## Loading of an ion-enhanced silicon etch: parameters from three rates

**Problem.** Silicon is etched by F atoms under strong ion bombardment. Fluxes are expressed as the etch rate they would sustain if fully consumed. In the model, atoms stick with probability $s$ on the bare fraction $1-\varphi$ of the silicon surface, and ions remove fluorinated silicon at the rate $R=I\varphi$; there is no other etch path. Consumption lowers the uniform F flux to $J=J_0-bR$, with $b=\beta\theta$, where $\theta$ is the exposed fraction of the wafer. The positive constants $I$, $s$, $J_0$, $\beta$ are independent of $\theta$.

These steady rates, made for the exercise, have independent standard errors $\sigma$ = 0.03 nm/s; $\theta$ is taken as error-free.

| $i$ | $\theta_i$ | $R_i$ (nm/s) |
|---|---|---|
| 0 | 0 (small test spot) | 8.51 |
| 1 | 0.5 | 7.28 |
| 2 | 1 | 5.57 |

(a) Find $R(\theta)$. (b) Infer the parameters. (c) Propagate the errors. (d) Is the fully exposed wafer ion-limited?

**(a) Rate.** The balance $sJ(1-\varphi)=I\varphi$ gives

$$R=\frac{IsJ}{I+sJ}.\tag{1}$$

Inserting $J=J_0-bR$,

$$P(R)\equiv sbR^2-(sJ_0+I+sbI)R+sJ_0I=0.\tag{2}$$

For $b>0$, $P(0)>0$ and $P(I)=-I^2<0$, so one root lies between $0$ and $I$ and the other above $I$. Since $\varphi\le1$, $R$ is the **smaller root**.

**(b) Inversion.** Equation (2) contains three parameters: $I$, $A=sJ_0$ and $k=s\beta$. The rates therefore cannot separate $s$ from $J_0$ and $\beta$. At zero load $R_0=AI/(A+I)$. Dividing (2) by $(A+I)\theta R$ gives a straight line in $R$:

$$y\equiv\frac{R_0-R}{\theta R}=p\,(I-R),\qquad p=\frac{k}{A+I}.$$

Hence

$$p=\frac{y_2-y_1}{R_1-R_2},\quad I=R_1+\frac{y_1}{p},\quad A=\frac{IR_0}{I-R_0},\quad k=p\,(A+I).$$

The data give $y_1$ = 0.338, $y_2$ = 0.528 and $p$ = 0.111 s/nm, so the model has

**$I$ = 10.32 nm/s, $A$ = 48.5 nm/s, $k$ = 6.53.**

**(c) Errors.** Solved for $sJ$, equation (1) reads $A-k\theta R=IR/(I-R)$. With $w=R/(I-R)$, its first-order variation at each load is

$$\left[k\theta_i+(1+w_i)^2\right]\delta R_i=w_i^2\,\delta I+\delta A-\theta_iR_i\,\delta k.$$

Dividing by the bracket gives $\delta\mathbf R=S\,(\delta I,\delta A,\delta k)^T$. The parameter errors are thus $G\,\delta\mathbf R$ with $G=S^{-1}$, and their covariance is $\sigma^2GG^T$. Each standard error is $\sigma$ times the length of a row of $G$:

| Parameter | $\partial/\partial R_0$ | $\partial/\partial R_1$ | $\partial/\partial R_2$ | Standard error |
|---|---|---|---|---|
| $I$ | 4.00 | −5.26 | 2.62 | 0.21 nm/s |
| $A$ | −55.7 | 116 | −57.6 | 4.2 nm/s |
| $k$ | −9.02 s/nm | 19.5 s/nm | −11.7 s/nm | 0.73 |

The relative errors are $e_I$ = 2.1 %, $e_A$ = 8.7 % and $e_k$ = 11 %. The correlation of $A$ and $k$, the cosine between their rows, is $\rho$ = 0.9969. Their ratio $A/k=J_0/\beta$ = 7.42 nm/s, the rate that would exhaust the F supply at full exposure, is therefore better determined than either: its relative error is $(e_A^2+e_k^2-2\rho e_Ae_k)^{1/2}$ = 2.6 %.

A calibration factor common to all rates leaves $y$ unchanged; it multiplies $I$ and $A$ and leaves $k$ unaffected.

**(d) Regime.** Define $\Lambda=sJ_0/[I(1+sb)]$. Since $R<I$, for $\Lambda\ge1$

$$I+sJ\ge I+sJ_0-sbI=I\,[1+\Lambda+(\Lambda-1)sb]\ge I(1+\Lambda).$$

With $R_0<I$ and (1), the fractional loss by loading obeys

$$1-\frac{R}{R_0}<1-\frac RI=\frac{I}{I+sJ}\le\frac1{1+\Lambda}.$$

Loading thus vanishes in the ion-limited regime $sJ_0\gg I(1+sb)$. The fully exposed wafer has $\Lambda$ = 0.62 and $R/I$ = 0.54. It is **not ion-limited**, and loading costs it 35 % of $R_0$.

How far below the ion limit does the rate fall as the load grows? The smaller root of (2), plotted for the inferred $I$, $A$ and $k$, passes through the three rates by construction and falls from $R/I$ = 0.82 at zero load to 0.54 at full exposure, with $\Lambda$ dropping below 1 at $\theta$ = 0.57. With a tenfold supply $J_0$ at the same $I$ and $k$, the fully exposed wafer has $\Lambda$ = 6.2, and the rate stays close to $I$ at every load.

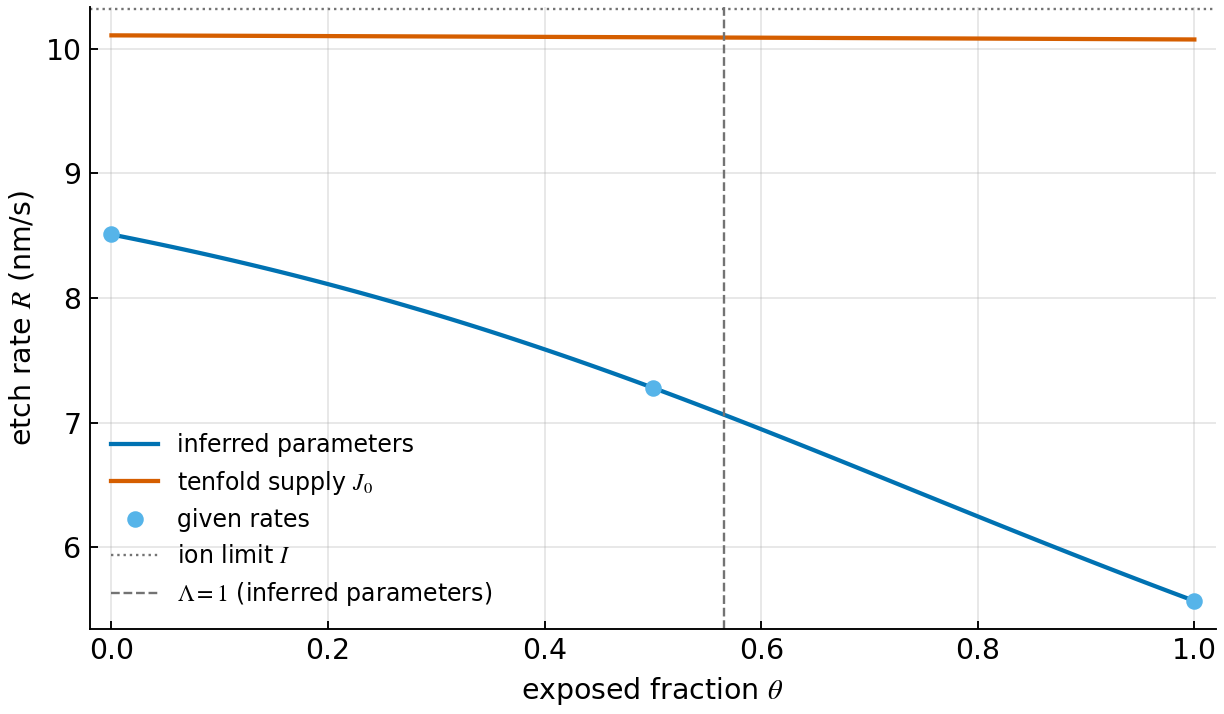

